\section*{Hot-hole energy tail in the drain junction of a SONOS cell}

\subsection*{Question}

I am modelling hot-hole erase in a SONOS cell. Holes are heated by the lateral field of the drain junction, and I want to know how many of them have more kinetic energy than the barrier of the bottom oxide. My model replaces the junction by a region of uniform field $\mathcal{E}$, in which the hole distribution is stationary and independent of position. The valence band is parabolic and isotropic. Holes scatter by emitting phonons of one energy $E_p$, with a constant mean free path $L$. The lattice is cold, so no phonons are absorbed, and impact ionisation is neglected.

The data of the model are:
\begin{itemize}
\item fields $\mathcal{E}_1=$ 0.08 V/nm and $\mathcal{E}_2=$ 0.10 V/nm, for two drain biases;
\item assumed mean free path $L=$ 5 nm;
\item assumed phonon energy $E_p=$ 50 meV;
\item assumed hole barrier $\phi=$ 4.5 eV, counted from the valence band edge as kinetic energy.
\end{itemize}

(a) What is the effective temperature of the tail, as an energy $kT_e$, at each field?

(b) What fraction of the holes has kinetic energy above $\phi$, and by what factor does it grow from $\mathcal{E}_1$ to $\mathcal{E}_2$?

(c) How far does the two-term approximation shift $kT_e$ at high energy?

\subsection*{Answer}

For $q\mathcal{E}L\gg E_p$ the isotropic part of the distribution decays as $\exp(-W/kT_e)$ with $kT_e=(q\mathcal{E}L)^2/(3E_p)$, where $W$ is the kinetic energy of a hole. The derivation balances the field's upward push in energy against phonon emission.

\textbf{Two-term form.} Let $\theta$ be the angle between the hole velocity and the force $q\mathcal{E}$, and let $f$ be the occupation of a state. Keep two angular terms:
\begin{equation}
f=f_0(W)+f_1(W)\cos\theta ,\qquad W=\tfrac12 mv^2 .
\end{equation}
A hole of speed $v$ emits phonons at the rate $v/L$, and each emission randomises its direction. Scattering into a state therefore has no $\cos\theta$ part, while scattering out removes $f_1\cos\theta$ at the rate $v/L$. The $\cos\theta$ part of the stationary Boltzmann equation is
\begin{equation}
q\mathcal{E}\,v\,\frac{df_0}{dW}=-\frac{v}{L}\,f_1
\quad\Longrightarrow\quad
f_1=-q\mathcal{E}L\,\frac{df_0}{dW}.
\end{equation}

\textbf{Flux up in energy.} The field changes the energy of a hole at the rate $q\mathcal{E}v\cos\theta$. With the density of states $g(W)\propto\sqrt W$ and the angular average $\langle\cos^2\theta\rangle=1/3$, the number of holes that the field carries upward through $W$ per unit time is
\begin{equation}
J_{\rm field}=\frac{g\,q\mathcal{E}v f_1}{3}
=-\frac{(q\mathcal{E})^2L}{3}\,g\,v\,\frac{df_0}{dW}.
\end{equation}

\textbf{Flux down in energy.} An emission takes a hole from above $W$ to below it if the hole starts between $W$ and $W+E_p$. Hence
\begin{equation}
J_{\rm phonon}=\frac1L\int_W^{W+E_p} g(W')\,v(W')\,f_0(W')\,dW' .
\end{equation}
No holes are created or removed above $W$ in this model, so the two fluxes are equal. Since $gv\propto W$,
\begin{equation}
-\frac{(q\mathcal{E}L)^2}{3}\,W\frac{df_0}{dW}
=\int_W^{W+E_p}W'f_0(W')\,dW'
= E_pWf_0+\frac{E_p^2}{2}\frac{d(Wf_0)}{dW}+\dots
\end{equation}
The first term on the right gives
\begin{equation}
\frac{d\ln f_0}{dW}=-\frac{3E_p}{(q\mathcal{E}L)^2}
\quad\Longrightarrow\quad
f_0\propto e^{-W/kT_e},\qquad
kT_e=\frac{(q\mathcal{E}L)^2}{3E_p}.
\end{equation}
For this exponential, the second term divided by the first is $\tfrac12E_p(1/W-1/kT_e)$. It is small when $W\gg E_p$ and $kT_e\gg E_p$. The ratio $f_1/f_0=q\mathcal{E}L/kT_e=3E_p/(q\mathcal{E}L)$ is small under the premise $q\mathcal{E}L\gg E_p$, which also ensures $kT_e\gg E_p$.

\textbf{(a) Effective temperature.} The energy gained over one mean free path along the force is $q\mathcal{E}_1L=$ 0.400 eV at the lower field and $q\mathcal{E}_2L=$ 0.500 eV at the higher one. These are 8 and 10 times $E_p$. Therefore
\begin{equation}
kT_{e,1}=\frac{(0.400\ \mathrm{eV})^2}{3\times 0.0500\ \mathrm{eV}}=1.07\ \mathrm{eV},
\qquad
kT_{e,2}=\frac{(0.500\ \mathrm{eV})^2}{3\times 0.0500\ \mathrm{eV}}=1.67\ \mathrm{eV}.
\end{equation}

\textbf{(b) Holes above the barrier.} For the normalisation, extend the exponential down to $W=0$. With $g\propto\sqrt W$ and $u=\phi/kT_e$, the fraction above $\phi$ is
\begin{equation}
P=\frac{\int_\phi^\infty \sqrt W\,e^{-W/kT_e}\,dW}{\int_0^\infty \sqrt W\,e^{-W/kT_e}\,dW}
=\operatorname{erfc}\sqrt u+2\sqrt{\frac u\pi}\;e^{-u}.
\end{equation}
The barrier corresponds to $u_1=$ 4.22 and $u_2=$ 2.70, which give
\begin{equation}
P_1=3.78\,\%,\qquad P_2=14.5\,\%,\qquad \frac{P_2}{P_1}=3.83.
\end{equation}
Emission is impossible below $E_p$, so the exponential there is an added premise. That interval carries 0.74\,\% of the normalised weight at $\mathcal{E}_1$ and 0.38\,\% at $\mathcal{E}_2$.

The field $\mathcal{E}$ is varied in the figure, which shows the fraction $P$ for fixed $L=$ 5 nm, $E_p=$ 50 meV and $\phi=$ 4.5 eV. On the logarithmic scale the curve rises steeply and flattens towards high field, so an equal step in field multiplies $P$ by a larger factor at low field.

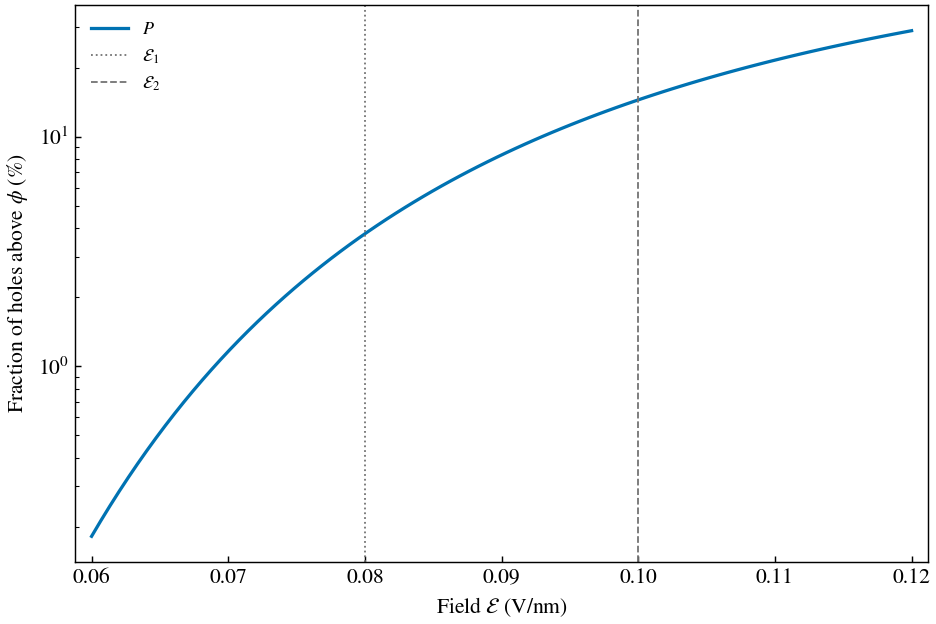

\textbf{(c) Check with all angular terms.} Let $W\gg q\mathcal{E}L$ and $W\gg E_p$, and drop terms of relative order $q\mathcal{E}L/W$ and $E_p/W$. The Boltzmann equation then admits $f=A(\mu)\,e^{-W/kT}$ with $\mu=\cos\theta$. Put $a=q\mathcal{E}L/kT$, with $0<a<1$, and let $\bar A$ be the angular average of $A$. Holes enter a state at $W$ from the isotropic average at $W+E_p$, so
\begin{equation}
(1-a\mu)\,A(\mu)=e^{-E_p/kT}\,\bar A .
\end{equation}
Divide by $1-a\mu$ and average over $\mu$ from $-1$ to 1:
\begin{equation}
1=e^{-E_p/kT}\,\frac{\operatorname{artanh}a}{a}
\quad\Longrightarrow\quad
\ln\frac{\operatorname{artanh}a}{a}=a\,\frac{E_p}{q\mathcal{E}L}.
\end{equation}
For small $a$ the left side tends to $a^2/3$. This gives $a=3E_p/(q\mathcal{E}L)$, which is the formula of (a) again.

Solving the equation without that expansion gives $a_1=$ 0.354 and $a_2=$ 0.289. The corresponding tail temperatures are
\begin{equation}
kT_1=\frac{q\mathcal{E}_1L}{a_1}=1.13\ \mathrm{eV},\qquad
kT_2=\frac{q\mathcal{E}_2L}{a_2}=1.73\ \mathrm{eV}.
\end{equation}
To isolate the effect of the two-term form, keep the full phonon integral in the flux balance and insert $f_0\propto e^{-W/kT}$. For $W\gg E_p$ the factor $W'$ in the integral can be replaced by $W$, which gives
\begin{equation}
\frac{a^2}{3}=1-e^{-E_p/kT},\qquad \frac{E_p}{kT}=a\,\frac{E_p}{q\mathcal{E}L}.
\end{equation}
The two-term tail temperatures from this equation are 1.09 eV at $\mathcal{E}_1$ and 1.69 eV at $\mathcal{E}_2$. The values $kT_1$ and $kT_2$ with all angular terms lie above them by 3.5\,\% and 2.3\,\%. This is the shift due to the two-term approximation: it lowers the tail temperature at both fields, and by a smaller relative amount at the higher field.

The formula in (a) also keeps only the first term of the phonon integral, which lowers the temperature further. Together the two approximations put $kT_1$ and $kT_2$ above the values in (a) by 5.9\,\% and 3.8\,\%.